# Hessian eigenvalues and the Coulson–Fischer point of a two-orbital model

**Problem.** Two electrons share two spatial orbitals. Find the eigenvalues of the orbital Hessian at the restricted Hartree–Fock (RHF) solution and relate them to the coupled-perturbed equations. Decide which instability appears first, and construct the unrestricted (UHF) solution that branches off there. Specialise the result to the Pariser–Parr–Pople (PPP) and Hubbard dimers, and find the twist angle at which a PPP model of the ethylene π bond becomes unstable.

## 1. Premises and conventions

**P1.** The nuclei are fixed, and the Hamiltonian does not act on spin:

$$
\hat H=\hat h(1)+\hat h(2)+\frac{e^2}{4\pi\varepsilon_0 r_{12}} .
$$

The one-electron operator $\hat h$ is real and symmetric. The nuclear repulsion, a constant, is left out.

**P2.** The spatial orbitals are combinations of two real orthonormal functions $\phi_1$ and $\phi_2$, whose product does not vanish identically.

**P3.** The trial states are single determinants. The reference is the RHF determinant with $\phi_1$ doubly occupied, and its energy is stationary against mixing of $\phi_1$ with $\phi_2$. It is called *stable* if its Hessian is positive definite and *unstable* if the Hessian has a negative eigenvalue.

For real functions $\rho$ and $\rho'$ define the symmetric bilinear form

$$
(\rho|\rho')=\iint \rho(\mathbf r_1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,\rho'(\mathbf r_2)\,d^3r_1\,d^3r_2 ,
$$

and write $(ij|kl)=(\phi_i\phi_j|\phi_k\phi_l)$ and $h_{ij}=\langle\phi_i|\hat h|\phi_j\rangle$. There are six distinct two-electron integrals:

$$
J_{11}=(11|11),\quad J_{22}=(22|22),\quad J_{12}=(11|22),
$$

$$
K_{12}=(12|12),\quad L_1=(11|12),\quad L_2=(22|12).
$$

In terms of the Fourier transform $\tilde\rho$,

$$
(\rho|\rho)=\frac{e^2}{\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\,\frac{|\tilde\rho(\mathbf k)|^2}{k^2},
$$

which is positive for nonzero $\rho$. The choices $\rho=\phi_1\phi_2$ and $\rho=\phi_1^2-\phi_2^2$ give

$$
K_{12}>0,\qquad C\equiv J_{11}+J_{22}-2J_{12}\ge 0. \tag{1}
$$

The reference has the energy $E_0=2h_{11}+J_{11}$ and the Fock matrix $F_{ij}=h_{ij}+2(ij|11)-(i1|1j)$. Its elements are

$$
e_1=F_{11}=h_{11}+J_{11},\qquad e_2=F_{22}=h_{22}+2J_{12}-K_{12},\qquad F_{12}=h_{12}+L_1 .
$$

The orbital energy gap is therefore

$$
D=e_2-e_1=h_{22}-h_{11}+2J_{12}-K_{12}-J_{11}. \tag{2}
$$

## 2. Energy of the rotated determinant

**Step 1. Parametrise the orbitals.** Give the electron of spin $\alpha$ the orbital $a$ and the electron of spin $\beta$ the orbital $b$:

$$
a=\frac{\phi_1+z_\alpha\phi_2}{\sqrt{1+|z_\alpha|^2}},\qquad
b=\frac{\phi_1+z_\beta\phi_2}{\sqrt{1+|z_\beta|^2}},\qquad z_\sigma=x_\sigma+iy_\sigma . \tag{3}
$$

Both orbitals are normalised, and the two spin orbitals are orthogonal through their spin factors. The same spin orthogonality removes the exchange term from the energy of the determinant, so that

$$
E=\langle a|\hat h|a\rangle+\langle b|\hat h|b\rangle+\big(|a|^2\,\big|\,|b|^2\big). \tag{4}
$$

**Step 2. Form the densities.** For each spin $\sigma$ define

$$
n_\sigma=\frac{|z_\sigma|^2}{1+|z_\sigma|^2},\qquad p_\sigma=\frac{2x_\sigma}{1+|z_\sigma|^2}. \tag{5}
$$

Here $n_\sigma$ is the population of $\phi_2$. Because $\phi_1$, $\phi_2$ and $\hat h$ are real,

$$
|a|^2=(1-n_\alpha)\phi_1^2+n_\alpha\phi_2^2+p_\alpha\phi_1\phi_2,
$$

$$
\langle a|\hat h|a\rangle=(1-n_\alpha)h_{11}+n_\alpha h_{22}+p_\alpha h_{12},
$$

and the same holds for $b$ with the index $\beta$.

**Step 3. Expand the repulsion.** Bilinearity gives

$$
\begin{aligned}
\big(|a|^2\,\big|\,|b|^2\big)={}&(1-n_\alpha)(1-n_\beta)J_{11}+n_\alpha n_\beta J_{22}\\
&+\big[n_\alpha(1-n_\beta)+n_\beta(1-n_\alpha)\big]J_{12}+p_\alpha p_\beta K_{12}\\
&+\big[p_\alpha(1-n_\beta)+p_\beta(1-n_\alpha)\big]L_1+(p_\alpha n_\beta+p_\beta n_\alpha)L_2 .
\end{aligned}
$$

**Step 4. Collect terms.** After insertion in (4), the coefficient of $p_\alpha+p_\beta$ is $h_{12}+L_1=F_{12}$, and that of $n_\alpha n_\beta$ is $C$. The coefficient of $n_\alpha+n_\beta$ is

$$
G=h_{22}-h_{11}+J_{12}-J_{11}=D-J_{12}+K_{12}, \tag{6}
$$

where the second form follows from (2). With no truncation, the energy is

$$
\begin{aligned}
E-E_0={}&F_{12}(p_\alpha+p_\beta)+G(n_\alpha+n_\beta)+K_{12}\,p_\alpha p_\beta\\
&+C\,n_\alpha n_\beta+(L_2-L_1)(p_\alpha n_\beta+p_\beta n_\alpha).
\end{aligned} \tag{7}
$$

## 3. The Hessian and its eigenvalues

**Step 5. Impose stationarity.** From (5),

$$
n_\sigma=x_\sigma^2+y_\sigma^2+O(|z|^4),\qquad p_\sigma=2x_\sigma+O(|z|^3).
$$

The linear part of (7) is $2F_{12}(x_\alpha+x_\beta)$. By P3 it vanishes, which is the Brillouin condition $F_{12}=0$.

**Step 6. Read off the quadratic part.** The term in $C$ is of fourth order, and the term in $L_2-L_1$ is of third order. Hence

$$
E^{(2)}=G\,(x_\alpha^2+x_\beta^2+y_\alpha^2+y_\beta^2)+4K_{12}\,x_\alpha x_\beta . \tag{8}
$$

Define the Hessian $\mathbf M$ by $E^{(2)}=\mathbf q^{\mathsf T}\mathbf M\mathbf q$ with $\mathbf q=(x_\alpha,x_\beta,y_\alpha,y_\beta)^{\mathsf T}$. In this convention $\mathbf M$ is one half of the matrix of second derivatives:

$$
\mathbf M=\begin{pmatrix}G&2K_{12}&0&0\\2K_{12}&G&0&0\\0&0&G&0\\0&0&0&G\end{pmatrix}.
$$

**Step 7. Diagonalise.** Make the orthogonal change of variables

$$
x_\pm=\frac{x_\alpha\pm x_\beta}{\sqrt2},\qquad y_\pm=\frac{y_\alpha\pm y_\beta}{\sqrt2}.
$$

It preserves the sum of squares, and $2x_\alpha x_\beta=x_+^2-x_-^2$. Equation (8) becomes

$$
E^{(2)}=\lambda_S\,x_+^2+\lambda_I\,(y_+^2+y_-^2)+\lambda_T\,x_-^2 , \tag{9}
$$

with $\lambda_S=G+2K_{12}$, $\lambda_I=G$ and $\lambda_T=G-2K_{12}$. Inserting (6) gives

$$
\boxed{\begin{aligned}
\lambda_S&=D-J_{12}+3K_{12}&&\text{(real singlet)},\\
\lambda_I&=D-J_{12}+K_{12}&&\text{(imaginary)},\\
\lambda_T&=D-J_{12}-K_{12}&&\text{(real triplet)}.
\end{aligned}} \tag{10}
$$

**Step 8. Identify the modes.** To first order the spatial product $a(1)b(2)$ changes by

$$
(x_++iy_+)\,\frac{\phi_2(1)\phi_1(2)+\phi_1(1)\phi_2(2)}{\sqrt2}
+(x_-+iy_-)\,\frac{\phi_2(1)\phi_1(2)-\phi_1(1)\phi_2(2)}{\sqrt2}.
$$

On antisymmetrisation, a symmetric spatial function pairs with the singlet spin function and an antisymmetric one with the triplet. The plus modes are thus singlet and the minus modes triplet. The mode $x_+$ keeps $a=b$ real, the mode $y_+$ leads to complex RHF orbitals, and the mode $x_-$ leads to real UHF orbitals with $a\ne b$.

An imaginary rotation leaves $p_\sigma=0$, so it does not activate the term $K_{12}p_\alpha p_\beta$ that couples the two spins at second order. This is why $y_+$ and $y_-$ share the eigenvalue $\lambda_I$.

**Step 9. Include rotations that flip the spin.** Let a determinant have nonzero overlap with the reference. Its spin orbitals then have an invertible overlap matrix with $\phi_1\alpha$ and $\phi_1\beta$, and they can be recombined into the form

$$
\psi_\sigma=\phi_1\,\sigma+\sum_{\sigma'}Z_{\sigma'\sigma}\,\phi_2\,\sigma',\qquad
Z=\frac{w_0\mathbb 1+\mathbf w\cdot\boldsymbol\sigma}{\sqrt2},
$$

where $\boldsymbol\sigma$ is the vector of Pauli matrices and $w_0$ and $\mathbf w$ are complex. Equation (3) is the diagonal case, with $w_0=x_++iy_+$ and $w_3=x_-+iy_-$.

A spin rotation $R$ sends $Z$ to $RZR^\dagger$. It leaves $w_0$ unchanged and rotates $\mathbf X=\operatorname{Re}\mathbf w$ and $\mathbf Y=\operatorname{Im}\mathbf w$ as vectors, and by P1 it leaves the energy unchanged. An invariant has no term linear in a vector. Through second order, the vectors therefore enter through $\mathbf X\cdot\mathbf X$, $\mathbf Y\cdot\mathbf Y$ and $\mathbf X\cdot\mathbf Y$. Comparison with (9), in which both vectors lie along the third axis, fixes the three coefficients as $\lambda_T$, $\lambda_I$ and zero.

The full Hessian in eight real variables thus has the eigenvalues (10), with multiplicities 1 for $\lambda_S$, 4 for $\lambda_I$ and 3 for $\lambda_T$.

## 4. The eigenvalues in the coupled-perturbed equations

**Step 10. Add a static perturbation.** Let $\hat v$ be a real symmetric one-electron operator. Apply $\eta\hat v$ to the $\alpha$ electron and $\pm\eta\hat v$ to the $\beta$ electron, so that the upper sign couples to charge and the lower sign to spin. By the algebra of Step 2, the energy gains

$$
\eta\big[(1\pm1)v_{11}+(n_\alpha\pm n_\beta)(v_{22}-v_{11})+(p_\alpha\pm p_\beta)v_{12}\big].
$$

For a nonsingular Hessian the induced rotation is of first order in $\eta$, so the middle term is of third order. Since $p_\alpha\pm p_\beta=2\sqrt2\,x_\pm$ to first order, the second-order terms that contain the driven coordinate are

$$
\lambda_\pm x_\pm^2+2\sqrt2\,\eta\,v_{12}\,x_\pm,\qquad \lambda_+=\lambda_S,\quad\lambda_-=\lambda_T .
$$

**Step 11. Solve for the response.** Setting the derivative with respect to $x_\pm$ to zero gives the coupled-perturbed Hartree–Fock equation

$$
\lambda_\pm x_\pm=-\sqrt2\,\eta\,v_{12}.
$$

Back substitution gives the second-order energy $-2\eta^2v_{12}^2/\lambda_\pm$. The static susceptibilities, defined as $\chi=-d^2E/d\eta^2$ at $\eta=0$, are then

$$
\chi_{\text{charge}}=\frac{4v_{12}^2}{\lambda_S},\qquad \chi_{\text{spin}}=\frac{4v_{12}^2}{\lambda_T}. \tag{11}
$$

## 5. The first instability and the UHF branch

**Step 12. Order the eigenvalues.** From (10),

$$
\lambda_S-\lambda_I=\lambda_I-\lambda_T=2K_{12},
$$

which is positive by (1). Hence $\lambda_T<\lambda_I<\lambda_S$, and the reference is stable if and only if $\lambda_T>0$. Let the integrals vary continuously with a geometric parameter, starting from a stable reference. The first eigenvalue to reach zero is $\lambda_T$, and it does so at

$$
\boxed{D=J_{12}+K_{12}}. \tag{12}
$$

This is the Coulson–Fischer point. There $\lambda_I=2K_{12}$ and $\lambda_S=4K_{12}$ are still positive. An instability to complex orbitals needs $D<J_{12}-K_{12}$, and one within real RHF needs $D<J_{12}-3K_{12}$. For $v_{12}\neq0$, equation (11) shows that the spin susceptibility diverges at the point (12), while the charge susceptibility stays finite.

**Step 13. Follow the unstable mode.** Put $z_\alpha=-z_\beta=\tan\theta$, so that

$$
a=\phi_1\cos\theta+\phi_2\sin\theta,\qquad b=\phi_1\cos\theta-\phi_2\sin\theta .
$$

Then $n_\alpha=n_\beta=n=\sin^2\theta$ and $p_\alpha=-p_\beta=\sin2\theta$, which gives $p_\alpha p_\beta=-4n(1-n)$. The terms of (7) that are linear in $p_\sigma$ cancel, leaving

$$
E-E_0=2Gn-4K_{12}\,n(1-n)+Cn^2=2\lambda_T\,n+(4K_{12}+C)\,n^2 . \tag{13}
$$

The coefficient of $n^2$ is positive by (1). For $\lambda_T\ge0$ the minimum on $0\le n\le1$ is therefore the reference, $n=0$. For $\lambda_T<0<\lambda_S$ the derivative of (13) vanishes at

$$
\sin^2\theta=\frac{-\lambda_T}{4K_{12}+C},\qquad
E_{\text{UHF}}=E_0-\frac{\lambda_T^2}{4K_{12}+C}. \tag{14}
$$

This value of $\sin^2\theta$ lies below 1, because $-\lambda_T=4K_{12}-\lambda_S<4K_{12}+C$. The two solutions $\pm\theta$ differ by exchange of the spins. They leave the RHF solution continuously, with $|\theta|$ proportional to $\sqrt{-\lambda_T}$ at leading order.

**Step 14. Check stationarity off the line.** Add the premise $L_1=L_2$. The energy (7) is then invariant under $(z_\alpha,z_\beta)\to(-z_\beta,-z_\alpha)$ and under complex conjugation of both variables. On the line of Step 13, conjugation makes the derivatives with respect to $y_+$ and $y_-$ vanish. For real variables the first operation reverses $x_+$ and preserves $x_-$, so the derivative with respect to $x_+$ vanishes too. Under this premise (14) is a stationary UHF solution.

**Step 15. Find its spin.** The spatial product is

$$
a(1)b(2)=\cos^2\theta\,\phi_1\phi_1-\sin^2\theta\,\phi_2\phi_2+\sin\theta\cos\theta\,(\phi_2\phi_1-\phi_1\phi_2),
$$

where the first factor in each product belongs to electron 1. The antisymmetric part is the triplet component and has the weight $2\sin^2\theta\cos^2\theta$. In units of $\hbar^2$, a triplet has $S(S+1)=2$ and a singlet has zero, so

$$
\langle\hat S^2\rangle=4\sin^2\theta\cos^2\theta=\sin^22\theta . \tag{15}
$$

## 6. The PPP and Hubbard dimers

**Step 16. Define the model.** Take two equivalent orthonormal site orbitals $\chi_A$ and $\chi_B$, with $h_{AA}=h_{BB}=0$ as the zero of energy and $h_{AB}=-t$, where $t\ge0$. Impose zero differential overlap: every two-electron integral that contains the product $\chi_A\chi_B$ is zero. The remaining integrals are

$$
(AA|AA)=(BB|BB)=U,\qquad (AA|BB)=V,\qquad U>V\ge0 .
$$

Choose $\phi_{1}=(\chi_A+\chi_B)/\sqrt2$ and $\phi_2=(\chi_A-\chi_B)/\sqrt2$. Then $h_{11}=-t$, $h_{22}=t$ and $h_{12}=0$. Inside two-electron integrals,

$$
\phi_1^2=\phi_2^2=\tfrac12(\chi_A^2+\chi_B^2),\qquad \phi_1\phi_2=\tfrac12(\chi_A^2-\chi_B^2),
$$

and so

$$
J_{11}=J_{22}=J_{12}=\frac{U+V}{2},\qquad K_{12}=\frac{U-V}{2},\qquad L_1=L_2=C=0. \tag{16}
$$

These integrals satisfy (1), the Brillouin condition and the premise of Step 14. All the preceding results therefore apply.

**Step 17. Evaluate the eigenvalues.** Equation (2) gives $D=2t+J_{12}-K_{12}=2t+V$, and (10) becomes

$$
\lambda_S=2t+(U-V),\qquad \lambda_I=2t,\qquad \lambda_T=2t-(U-V). \tag{17}
$$

Since $J_{12}+K_{12}=U$, condition (12) reads $2t+V=U$. The Hubbard dimer is the case $V=0$, for which $J_{12}=K_{12}=U/2$ and $D=2t$. The Coulson–Fischer point is

$$
\boxed{U-V=2t\quad\text{(PPP)},\qquad U=2t\quad\text{(Hubbard)}}. \tag{18}
$$

**Step 18. Evaluate the two branches.** Insert (16) and (17) in (14), and use $\cos2\theta=1-2\sin^2\theta$. The RHF energy and, for $2t<U-V$, the UHF solution are

$$
E_{\text{RHF}}=\frac{U+V}{2}-2t,\qquad
\cos2\theta=\frac{2t}{U-V},\qquad
E_{\text{UHF}}=V-\frac{2t^2}{U-V}. \tag{19}
$$

The orbital $a$ has the weight $(1+\sin2\theta)/2$ on site $A$, and $b$ has the weight $(1-\sin2\theta)/2$ there. The excess of $\alpha$ over $\beta$ population is thus $\sin2\theta$ on $A$ and $-\sin2\theta$ on $B$. By (15),

$$
\langle\hat S^2\rangle=1-\left(\frac{2t}{U-V}\right)^2 . \tag{20}
$$

At $2t=U-V$ the two energies in (19) agree, and both have the slope $dE/dt=-2$. The second derivative jumps from zero on the RHF branch to $-4/(U-V)$ on the UHF branch.

**Step 19. Show that no determinant of the form (3) lies lower.** For the dimer, (7) reduces to

$$
E-E_0=2t(n_\alpha+n_\beta)+K_{12}\,p_\alpha p_\beta .
$$

Now $p_\alpha p_\beta\ge-\tfrac12(p_\alpha^2+p_\beta^2)$, and (5) implies $p_\sigma^2\le4n_\sigma(1-n_\sigma)$. Consequently

$$
E-E_0\ge\sum_\sigma\big(\lambda_T\,n_\sigma+2K_{12}\,n_\sigma^2\big).
$$

For $\lambda_T\ge0$ the right side is nonnegative. For $\lambda_T<0$ its minimum is $-\lambda_T^2/(4K_{12})$, which (14) attains. The lowest energy $E_{\min}$ of these determinants is therefore $E_{\text{RHF}}$ for $2t\ge U-V$ and $E_{\text{UHF}}$ for $2t<U-V$.

**Step 20. Trace the origin of the branch point.** The Hamiltonian of the dimer couples the closed-shell states $\phi_1\phi_1$ and $\phi_2\phi_2$ through the block

$$
\begin{pmatrix}J_{12}-2t&K_{12}\\K_{12}&J_{12}+2t\end{pmatrix}.
$$

The open-shell singlet and the triplet are uncoupled from this block and have the energies $J_{12}+K_{12}=U$ and $J_{12}-K_{12}=V$. The lowest eigenvalue, the full configuration interaction (FCI) energy, is

$$
E_{\text{FCI}}=\frac{U+V}{2}-\sqrt{4t^2+K_{12}^2}. \tag{21}
$$

For $t>0$ it lies below $V$, so the ground state is a singlet. It is an analytic function of $t$ because $K_{12}>0$. The jump in curvature and the spin contamination thus come from the restriction to one determinant in P3.

## 7. Numerical illustration: twisting the ethylene π bond

Let $\chi_A$ and $\chi_B$ represent the $p$ orbitals of the two carbon atoms, and let $\tau$ be the twist angle about the bond, with $0\le\tau\le\pi/2$. The twisted orbital has a component $\cos\tau$ parallel to its partner and a component $\sin\tau$ perpendicular to it. The model couples the parallel components and gives the perpendicular one no coupling, so that

$$
t=t_0\cos\tau .
$$

The site energies, $U$ and $V$ are taken to be independent of $\tau$, and the energy of the σ framework is left out. The assumed parameters are $t_0$ = 2.5 eV, $U$ = 11 eV and $V$ = 7.5 eV. All the numbers below belong to this model.

**Integrals.** Equation (16) gives $J_{12}$ = 9.25 eV and $K_{12}$ = 1.75 eV.

**Planar geometry.** The gap is $D$ = 12.50 eV, which exceeds $J_{12}+K_{12}$ = 11.00 eV, so the RHF solution is stable. For a perturbation that shifts the two sites oppositely, $\hat v=|\chi_A\rangle\langle\chi_A|-|\chi_B\rangle\langle\chi_B|$, the matrix element is $v_{12}=1$. Equation (11) then gives $\chi_{\text{charge}}$ = 0.471 eV⁻¹ and $\chi_{\text{spin}}$ = 2.67 eV⁻¹.

**Coulson–Fischer angle.** Condition (18) becomes

$$
\cos\tau_c=\frac{U-V}{2t_0}.
$$

The right side is 0.700, so $\tau_c$ = **45.6°**.

**Along the twist.** The gap and the eigenvalues follow from Step 17, and the energies from (19) and (21). All are in eV. The last column refers to the lowest determinant of the form (3); it is zero up to $\tau_c$ and is given by (20) beyond.

| $\tau$ | $D$ | $\lambda_S$ | $\lambda_I$ | $\lambda_T$ | $E_{\text{RHF}}$ | $E_{\min}$ | $E_{\text{FCI}}$ | $\langle\hat S^2\rangle$ |
|---|---|---|---|---|---|---|---|---|
| 0° | 12.50 | 8.50 | 5.00 | 1.50 | 4.25 | 4.25 | 3.95 | 0 |
| 30° | 11.83 | 7.83 | 4.33 | 0.83 | 4.92 | 4.92 | 4.58 | 0 |
| 45.6° | 11.00 | 7.00 | 3.50 | 0 | 5.75 | 5.75 | 5.34 | 0 |
| 60° | 10.00 | 6.00 | 2.50 | -1.00 | 6.75 | 6.61 | 6.20 | 0.49 |
| 90° | 7.50 | 3.50 | 0 | -3.50 | 9.25 | 7.50 | 7.50 | 1 |

The gap $D$ stays positive over the whole range, so a positive orbital gap does not imply stability. The real singlet eigenvalue also stays positive, and the imaginary one reaches zero at the perpendicular geometry. The real triplet eigenvalue changes sign at 45.6°, and beyond that angle the lowest determinant of the form (3) is the UHF one. At the perpendicular geometry $|\theta|=\pi/4$, each electron occupies one site, and $E_{\text{UHF}}=E_{\text{FCI}}=V$, while the RHF energy lies higher by $K_{12}$ = 1.75 eV.

The plot below shows $E_{\text{RHF}}$, $E_{\min}$ and $E_{\text{FCI}}$ from (19) and (21) against the twist angle, for $t_0$ = 2.5 eV, $U$ = 11 eV and $V$ = 7.5 eV. At $\tau_c$ = 45.6°, where $\lambda_T$ changes sign, the UHF branch leaves the RHF curve with a common tangent and then bends over to meet the FCI curve at the triplet energy $V$. The FCI energy lies below both determinant energies until the perpendicular geometry and passes smoothly through $\tau_c$.

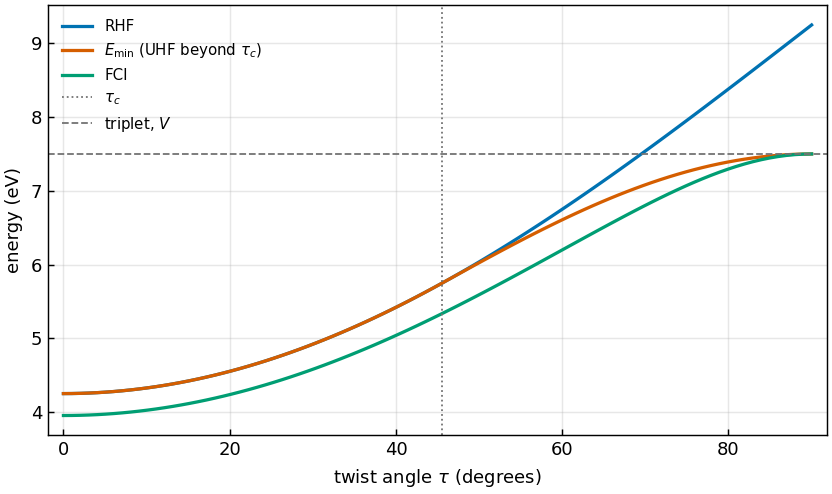

